A pseudo-orbital gets softer if it may leave some of its charge out of the core. The example is the 3d state of one electron in the field of a charge 9. Its inner part is optimized in a small trial space for the least kinetic energy above a cutoff wavevector of 4 bohr⁻¹. That least energy is $E^*(D)$, where $D$ is the core norm left out.

Two quantities come out of this. The Lagrange multiplier $\lambda$, which enforces the norm, belongs to a single optimization: these are the orange squares in (a). The softness gained, $E^*(0)-E^*(D)$, needs two optimizations and a subtraction: these are the black points in (b). I read the squares to about ±5 mHa per unit norm and the points to about ±2 mHa, then compared them stretch by stretch.

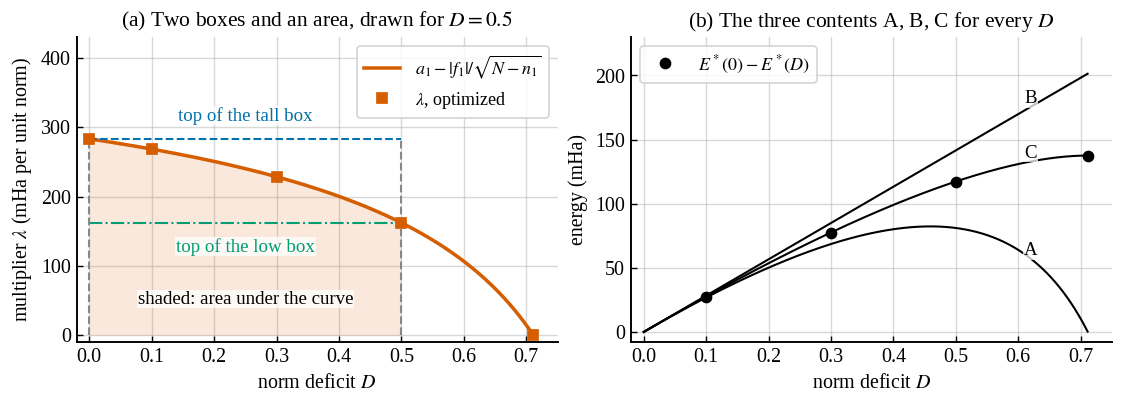

| Stretch of $D$ | $\lambda$ at its ends | Mean of the ends | Rise of the black points (mHa) | Rise ÷ width |
|---|---|---|---|---|
| 0 to 0.1 | 285, 270 | 278 | 28 | 280 |
| 0.1 to 0.3 | 270, 230 | 250 | 50 | 250 |
| 0.3 to 0.5 | 230, 160 | 195 | 39 | 195 |
| 0.5 to 0.71 | 160, 0 | 80 | 21 | 100 |

*Columns 2, 3 and 5 are in mHa per unit norm.*

The third and fifth columns agree because $\lambda=-dE^*/dD$. At an optimum, reshaping the orbital at fixed norm costs nothing to first order, so only the norm removed counts.

The last row is off by 20, about what the reading error of the points allows. But panel (a) also gives a reason for a gap in this direction: between the last two squares the orange curve arches above the straight line joining them, so the mean of the ends is too low. Read the curve halfway, near $D=0.6$, call the value $m$, and use Simpson's rule, $(160+4m+0)/6$. The result comes within about 10 of the last column.

The table also shows which way the relation is best used. Dividing a rise by a narrow width magnifies the reading error: ±2 mHa on the first black point becomes ±20 in the rate. Multiplying shrinks it. The first two squares give $0.1\times278\approx27.8$ mHa, uncertain by only about 0.5 mHa, so panel (a) fixes the height of the first black point more sharply than panel (b) does.

The same product, continued as an area, gives the whole gain. One of the three lettered curves in (b) is that area for every $D$, and the black points pick it out. A larger trial space would change the numbers, but $\lambda$ would still be the slope.